**Student:** Why must a crosspoint array without select transistors put a third of the write voltage on some other cell?

**Lecturer:** Take equipotential lines, at least two of each kind, with word line $i$ at $W_i$ and bit line $j$ at $B_j$. Cell $(i,j)$ receives $v_{ij}=W_i-B_j$. Write cell $(1,1)$ with $W_1=V>0$ and $B_1=0$, and let index 2 denote any unselected line. Around the closed path,

$$v_{12}+v_{21}-v_{22}=V,$$

so at least one of the three magnitudes reaches $V/3$. Choosing $W_2=V/3$ and $B_2=V-V/3$ attains the bound: the half-selected cells $(1,2)$ and $(2,1)$ receive $+V/3$, and the unselected cell $(2,2)$ receives $-V/3$.

**Student:** That is Kirchhoff's voltage law. What is left to assume?

**Lecturer:** That $|v|$ measures disturb. Define disturb by the magnitude of the tunnel-oxide field. Ranking cells by $|v|$ then assumes that this field is proportional to $v$, as in a cell holding no charge.

**Student:** But a memory holds charge.

**Lecturer:** So drop that assumption. Model the cell as planar layers between ideal conductors of equal work function. From the bit line upward come tunnel oxide, nitride and blocking oxide, with thicknesses $t_1$, $t_n$, $t_2$ and permittivities $\varepsilon_o$, $\varepsilon_n$, $\varepsilon_o$. An erased cell ($s=0$) is neutral. A programmed cell ($s=1$) holds a fixed sheet of $N$ electrons per area, each of charge $-q$, at mid-nitride.

Let $E$ be the tunnel-oxide field, positive toward the bit line. By Gauss's law the displacement is $\varepsilon_oE$ below the sheet and $\varepsilon_oE+sqN$ above it. Adding the layer voltages gives $v=Ed+s\Delta$, with

$$d=t_1+t_2+\frac{\varepsilon_o}{\varepsilon_n}t_n,\qquad \Delta=qN\left(\frac{t_2}{\varepsilon_o}+\frac{t_n}{2\varepsilon_n}\right).$$

Disturb is therefore measured by $|u|$, where $u=Ed=v-s\Delta$.

**Student:** Surely the offsets cancel around a loop.

**Lecturer:** The unselected line potentials cancel, but each offset belongs to one cell:

$$u_{12}+u_{21}-u_{22}=V-(s_{12}+s_{21}-s_{22})\Delta.$$

With both half-selected cells erased and the unselected cell programmed, the right side is $V+\Delta$. Any biases that must serve every stored pattern thus have a worst case

$$\max|u|\ge U=\frac{V+\Delta}{3}.$$

**Student:** Yet with the old biases a programmed unselected cell has $|u|=V/3+\Delta$. That costs the whole offset, not a third.

**Lecturer:** Then share the offset among the three cells. Set $W_2=U$ and $B_2=V-U$. Half-selected cells have $u=U$ if erased and $U-\Delta$ if programmed. Unselected cells receive $2U-V=\Delta-U$, so they have $u=\Delta-U$ or $-U$. For $0\le\Delta/V\le 2$ we have $|U-\Delta|\le U$, and the new bound is attained. The correction is $\Delta/3$, linear in the stored charge.

**Student:** Does it matter when writing at 12 V?

**Lecturer:** Assume a model stack with $t_1$ = 4 nm, $t_n$ = 6 nm, $t_2$ = 6 nm, relative permittivities 4 for oxide and 8 for nitride, and $N$ = 10¹³ cm⁻². Then $d$ = 13 nm and $\Delta$ = 3.39 V. The bound rises from 4 V to 5.13 V, a relative increase of $\Delta/V$, or 28.3 percent. Attaining it takes unselected word lines at 5.13 V and unselected bit lines at 6.87 V.

**Student:** And if I keep the old biases?

**Lecturer:** The model's worst disturb field is then 0.569 V/nm, against 0.395 V/nm after rebiasing. An erased selected cell starts writing at $V/d$ = 0.923 V/nm. The ratio of disturb field to write field, one third without stored charge, becomes 0.616 with the old biases and 0.428 with the best ones.

How fast does disturb grow as a programmed cell stores more charge? The plot shows the ratio of worst disturb field to write field against $N$, for the same stack at $V$ = 12 V. Both lines start from one third, but the ratio climbs as $1/3+\Delta/V$ with the old biases and only a third as steeply, as $(1+\Delta/V)/3$, when the best biases are chosen for each $N$.

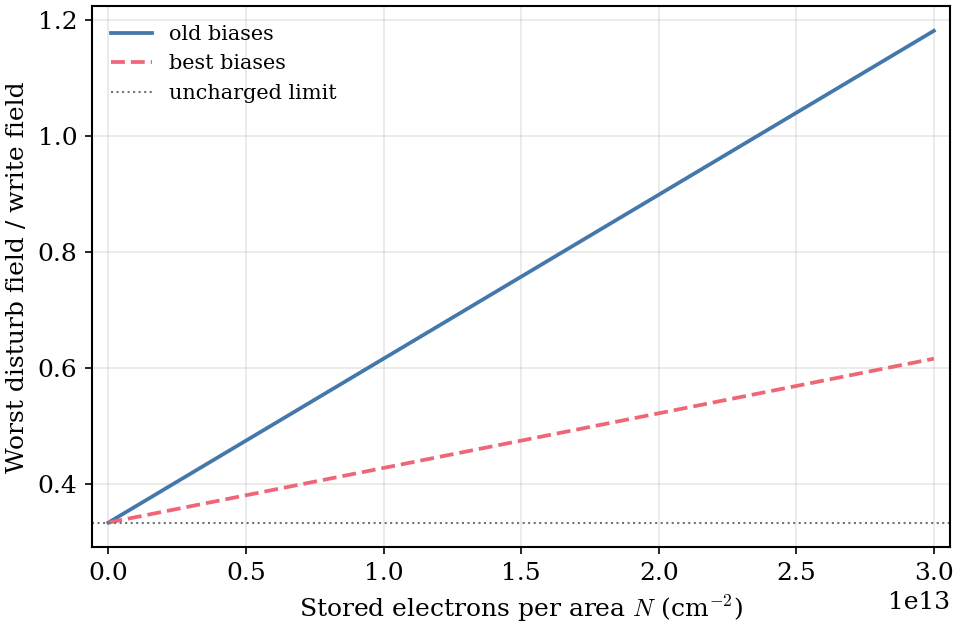

